Dear colleague,

An in-plane field that is switched on together with the write pulse moves the unstable fixed point away from the place where the magnetisation rests. If the distance between the two is a small angle $b$, the long-pulse write error at overdrive $i>1$ is multiplied by
\begin{equation}
\exp\!\left[-\Delta b^{2}\,\frac{i-1}{i}\right],
\end{equation}
and the slope of the logarithm of the error against the reduced pulse length stays at $-2(i-1)$. Here is the derivation from the equation of motion, followed by numbers for your assist field.

\paragraph{1. Premises and conventions.}
The free layer is a single macrospin with unit vector $\mathbf m$ and perpendicular uniaxial anisotropy. Its anisotropy energy is $KV(1-m_z^2)$, with $K$ the effective anisotropy constant, $V$ the volume and $M_s$ the saturation magnetisation. I write
\begin{equation}
\Delta=\frac{KV}{k_BT},\qquad B_k=\frac{2K}{M_s},
\end{equation}
and the assist field is $hB_k$ along $x$. The layer starts near $m_z=+1$, and the pulse drives it towards $m_z=-1$. With the effective field in units of $B_k$, $\mathbf b_{\rm eff}=(h,0,m_z)$, the motion during the pulse follows the Landau--Lifshitz form with a damping-like spin torque:
\begin{equation}
\frac{1+\alpha^2}{\gamma B_k}\frac{d\mathbf m}{dt}
=-\mathbf m\times\mathbf b_{\rm eff}
-\alpha\,\mathbf m\times(\mathbf m\times\mathbf b_{\rm eff})
+\alpha i\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).
\end{equation}
Here $\alpha$ is the damping constant and $\gamma>0$ the gyromagnetic ratio. The current enters through $i$, whose normalisation makes $i=1$ the instability threshold, as step 2 shows. The reduced time is
\begin{equation}
\tau=\frac{\alpha\gamma B_k}{1+\alpha^2}\,t .
\end{equation}

Four further premises complete the model.

(a) Before the pulse the field and the current are off, and the macrospin is in thermal equilibrium in the well at $m_z=+1$. Field and current then rise together, in a time short enough that the magnetisation does not move meanwhile, and stay constant.

(b) The tilt and $h$ are small, so I keep terms of first order in them. To this order a polar angle equals the length of the transverse component of $\mathbf m$.

(c) The thermal torque is isotropic white noise in the transverse plane. Its strength is the same before and during the pulse.

(d) The pulse consists of a first stage of reduced length $\tau$, described by the linear noisy equation, and a final stage of fixed length $\tau_f$, described by the deterministic motion. A write fails if, at the end of the first stage, the magnetisation lies in a fixed region $S$ around the unstable fixed point, from which the final stage is too short to complete the reversal. The region has area $A>0$ and lies inside a disc of small radius $r$ centred on that point.

Since $\tau_f$ is fixed, a slope against $\tau$ is also a slope against the total pulse length $\tau+\tau_f$. The reference for the suppression factor is the error $P_0$ for $b=0$, with the same $i$, $\Delta$ and $S$.

\paragraph{2. The unstable fixed point.}
Combine the transverse components into the complex number $w=m_x+\mathrm j\,m_y$, with $\mathrm j^2=-1$. To first order $m_z=1$, and the three torques become
\begin{align}
-\mathbf m\times\mathbf b_{\rm eff}&\;\to\;\mathrm j\,(w-h),\\
-\alpha\,\mathbf m\times(\mathbf m\times\mathbf b_{\rm eff})&\;\to\;-\alpha\,(w-h),\\
\alpha i\,\mathbf m\times(\mathbf m\times\hat{\mathbf z})&\;\to\;\alpha i\,w .
\end{align}
The first line follows from the components $(-m_y,\;m_x-h)$ of $-\mathbf m\times\mathbf b_{\rm eff}$. The second is the transverse part of $\alpha[\mathbf b_{\rm eff}-\mathbf m(\mathbf m\cdot\mathbf b_{\rm eff})]$. The third is the transverse part of $\alpha i[\mathbf m\,m_z-\hat{\mathbf z}]$.

Add them and divide by $\alpha$ to pass to the time $\tau$. With $\lambda=i-1$ and $\Omega=1/\alpha$,
\begin{equation}
\frac{dw}{d\tau}=(\lambda+\mathrm j\Omega)\,w-(\mathrm j\Omega-1)\,h .
\end{equation}
The right-hand side vanishes at
\begin{equation}
w_*=\frac{\mathrm j\Omega-1}{\mathrm j\Omega+\lambda}\,h,
\qquad
b\equiv|w_*|=h\,\sqrt{\frac{1+\alpha^2}{1+\alpha^2(i-1)^2}} .
\end{equation}
A deviation $\zeta=w-w_*$ obeys $d\zeta/d\tau=(\lambda+\mathrm j\Omega)\zeta$. It rotates at the rate $\Omega$ while its length grows as $e^{\lambda\tau}$. The fixed point is therefore unstable for $i>1$ and stable for $i<1$, which confirms the meaning of $i$. By premise (a) the rest equilibrium is $w=0$, so $b$ is the angular offset between rest and the unstable point.

\paragraph{3. The rest ensemble and the noise strength.}
Before the pulse the energy is $k_BT\,\Delta|w|^2$, so the Boltzmann density is proportional to $\exp(-\Delta|w|^2)$. Each transverse component is Gaussian with zero mean and variance $1/(2\Delta)$.

The noise adds $\sqrt{2D}\,(dW_1+\mathrm j\,dW_2)$ to $dw$, where $W_1$ and $W_2$ are independent standard Wiener processes. To find $D$, set $i=0$ and $h=0$, so that $\lambda=-1$. The variance $\sigma^2$ of one component then obeys
\begin{equation}
\frac{d\sigma^2}{d\tau}=-2\sigma^2+2D ,
\end{equation}
because the rotation mixes two components of equal variance and leaves that variance unchanged. The stationary value is $\sigma^2=D$. It must equal the Boltzmann variance, hence
\begin{equation}
D=\frac{1}{2\Delta}.
\end{equation}
By premise (c) this value also holds during the pulse.

\paragraph{4. Solution during the pulse.}
The deviation from the unstable point satisfies
\begin{equation}
d\zeta=(\lambda+\mathrm j\Omega)\,\zeta\,d\tau+\sqrt{2D}\,(dW_1+\mathrm j\,dW_2).
\end{equation}
Multiplying by the integrating factor $e^{-(\lambda+\mathrm j\Omega)\tau}$ and integrating gives
\begin{equation}
\zeta(\tau)=e^{(\lambda+\mathrm j\Omega)\tau}\,Y(\tau),
\end{equation}
\begin{equation}
Y(\tau)=w(0)-w_*+\sqrt{2D}\int_0^\tau e^{-(\lambda+\mathrm j\Omega)s}\,(dW_1+\mathrm j\,dW_2).
\end{equation}
The variable $Y$ is the deviation with the deterministic growth and rotation removed. It is the starting deviation that would have led to $\zeta(\tau)$ without noise.

The factor $e^{-\mathrm j\Omega s}$ rotates an isotropic noise increment, and this does not change its distribution. The integral is therefore an isotropic Gaussian variable, independent of $w(0)$, with variance per component
\begin{equation}
2D\int_0^\tau e^{-2\lambda s}\,ds=\frac{1-e^{-2\lambda\tau}}{2\Delta\lambda}.
\end{equation}
So $Y$ is an isotropic Gaussian with mean $-w_*$. The variances add, and with $\lambda+1=i$ the variance per component is
\begin{equation}
v(\tau)=\frac{1}{2\Delta}+\frac{1-e^{-2\lambda\tau}}{2\Delta\lambda}
=\frac{i-e^{-2(i-1)\tau}}{2\Delta(i-1)} .
\end{equation}
For long pulses it tends to
\begin{equation}
v_\infty=\frac{1}{2\Delta}\,\frac{i}{i-1}.
\end{equation}
The noise that arrives during the pulse widens the ensemble by the factor $i/(i-1)$ in variance. The reciprocal of this factor will appear in the exponent of the suppression.

\paragraph{5. The error probability.}
A write fails if $\zeta(\tau)$ lies in $S$. Equivalently, $Y$ lies in the region $S_\tau=e^{-(\lambda+\mathrm j\Omega)\tau}S$, which is $S$ rotated and shrunk by $e^{-\lambda\tau}$ in both directions. Its area is $A\,e^{-2\lambda\tau}$, and it lies in a disc of radius $\rho=r\,e^{-\lambda\tau}$ about the origin. Therefore
\begin{equation}
P_b(\tau)=\int_{S_\tau}\frac{d^2y}{2\pi v}\,
\exp\!\left[-\frac{|y+w_*|^2}{2v}\right].
\end{equation}
Let $b>0$ and let $\tau$ be long enough that $\rho<b$. The triangle inequality gives $b-\rho\le|y+w_*|\le b+\rho$ everywhere in $S_\tau$. The integral is thus enclosed between two bounds:
\begin{equation}
\frac{A\,e^{-2\lambda\tau}}{2\pi v}\,e^{-(b+\rho)^2/2v}
\;\le\;P_b(\tau)\;\le\;
\frac{A\,e^{-2\lambda\tau}}{2\pi v}\,e^{-(b-\rho)^2/2v}.
\end{equation}
As $\tau\to\infty$, $\rho\to0$ and $v\to v_\infty>0$, so the ratio of the bounds tends to 1 and
\begin{equation}
P_b(\tau)\;\simeq\;\frac{A\,\Delta}{\pi}\,\frac{i-1}{i}\;
e^{-2(i-1)\tau}\,
\exp\!\left[-\Delta b^2\,\frac{i-1}{i}\right].
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1. For $b=0$ the exponential in the integrand lies between $e^{-\rho^2/2v}$ and 1, and the same argument gives the same expression with $b=0$. Dividing the two results,
\begin{equation}
\lim_{\tau\to\infty}\frac{P_b(\tau)}{P_0(\tau)}
=\exp\!\left[-\Delta b^2\,\frac{i-1}{i}\right].
\end{equation}
The area and shape of $S$ have dropped out. For the slope, take any fixed interval $s$:
\begin{equation}
\ln P_b(\tau+s)-\ln P_b(\tau)\;\longrightarrow\;-2(i-1)\,s .
\end{equation}
The limit does not contain $b$. The slope comes from the shrinking area of $S_\tau$, and the offset fixes the height of the Gaussian at the place to which $S_\tau$ shrinks.

\paragraph{6. How a stagnating trajectory arises.}
The exponent can be read as the cost of an unlikely event. To stagnate in a long pulse, $Y$ must vanish, so the offset $b$ has to be bridged by two fluctuations. The rest ensemble supplies a displacement $x$ towards the unstable point, at a cost $\Delta x^2$ in the exponent. The noise during the pulse supplies the remaining $b-x$. Its long-pulse variance is $1/(2\Delta\lambda)$, so its cost is $\Delta\lambda(b-x)^2$. Setting the derivative of the sum to zero gives
\begin{equation}
2\Delta x-2\Delta\lambda(b-x)=0
\quad\Rightarrow\quad
x=\frac{i-1}{i}\,b,\qquad b-x=\frac{b}{i}.
\end{equation}
The minimum cost is
\begin{equation}
\Delta b^2\,\frac{(i-1)^2+(i-1)}{i^2}=\Delta b^2\,\frac{i-1}{i},
\end{equation}
which is the exponent found above. At fixed $b$ it rises with $i$, since the derivative of $(i-1)/i$ is $1/i^2$. It tends to zero at threshold and to $\Delta b^2$ at large overdrive. Near threshold the pulse noise does most of the bridging; at large overdrive the initial fluctuation does.

\paragraph{7. Two consequences for the experiment.}
First, the gain can be stated as pulse length. On a plot of $\ln P$ against $\tau$, the long-pulse lines with and without offset are parallel. Their horizontal distance is the exponent divided by the magnitude of the slope:
\begin{equation}
\delta\tau=\frac{\Delta b^2}{2i}.
\end{equation}
At equal error, the pulse with the offset is shorter by this amount.

Second, the timing of the field matters. Suppose the same field is already on long before the pulse. The rest energy is then $k_BT\,\Delta(|w|^2-2h\,m_x)$, which equals $k_BT\,\Delta|w-h|^2$ up to a constant. The rest ensemble keeps its variance but is centred on $w=h$. The offset that enters the result is now
\begin{equation}
b_{\rm s}=|w_*-h|=\frac{\alpha i\,h}{\sqrt{1+\alpha^2(i-1)^2}},
\qquad
\frac{b_{\rm s}}{b}=\frac{\alpha i}{\sqrt{1+\alpha^2}} .
\end{equation}
A static field moves the rest position along with the unstable point, and what remains is the shift that the spin torque itself causes. The exponent changes by the square of the ratio $b_{\rm s}/b$.

\paragraph{8. Numerical illustration.}
The assist field is switched on with the pulse and produces $b=$ 0.1 rad. The other parameters describe a model free layer and are assumed: $\Delta=$ 60, $i=$ 2.5, $\alpha=$ 0.01, $B_k=$ 0.5 T, and $\gamma=g\mu_B/\hbar$ with $g=$ 2. For $S$ I take a disc of assumed radius $r=$ 0.3 rad, so that $A=\pi r^2$, and for the first stage an assumed reduced length $\tau=$ 6.

The assist field that gives this offset is $hB_k=$ 50.0 mT. The first stage lasts 6.82 ns.

The exponent $\Delta b^2(i-1)/i$ is 0.360, and the error is multiplied by 0.698. The long-pulse formula gives $P_0=$ 4.9 × 10⁻⁸ without the offset and $P_b=$ 3.4 × 10⁻⁸ with it. The slope is $-2(i-1)=$ −3.0 per unit of $\tau$ in both cases.

For long pulses the error curves become parallel straight lines on the logarithmic scale, and a larger offset $b$ only sets them lower. The figure shows the error from the full Gaussian integral over the disc $S$ against the reduced length $\tau$ of the first stage, for four offsets at fixed $\Delta=$ 60, $i=$ 2.5 and $r=$ 0.3 rad.

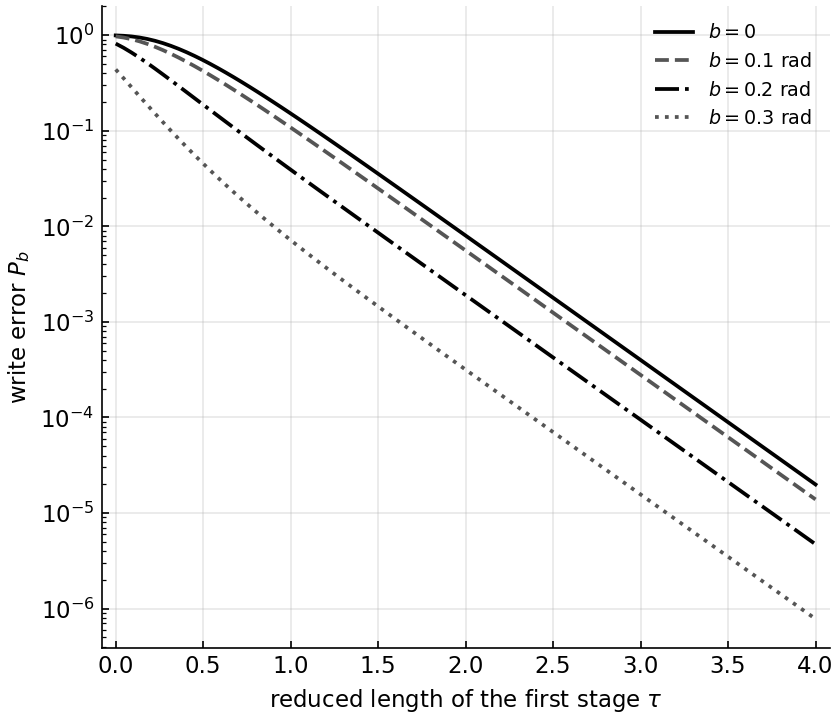

Expressed as pulse length, the gain is $\delta\tau=$ 0.120, or 136 ps. If the same field were on long before the pulse, the offset would be 0.00250 rad, and the error would fall by a fraction of 2.2 × 10⁻⁴.

Since the exponent grows as $b^2$, the offset for a tenfold reduction of the error follows from $\Delta b^2(i-1)/i=\ln 10$. In this model it is $b=$ 0.253 rad, which takes a switched field of 126 mT.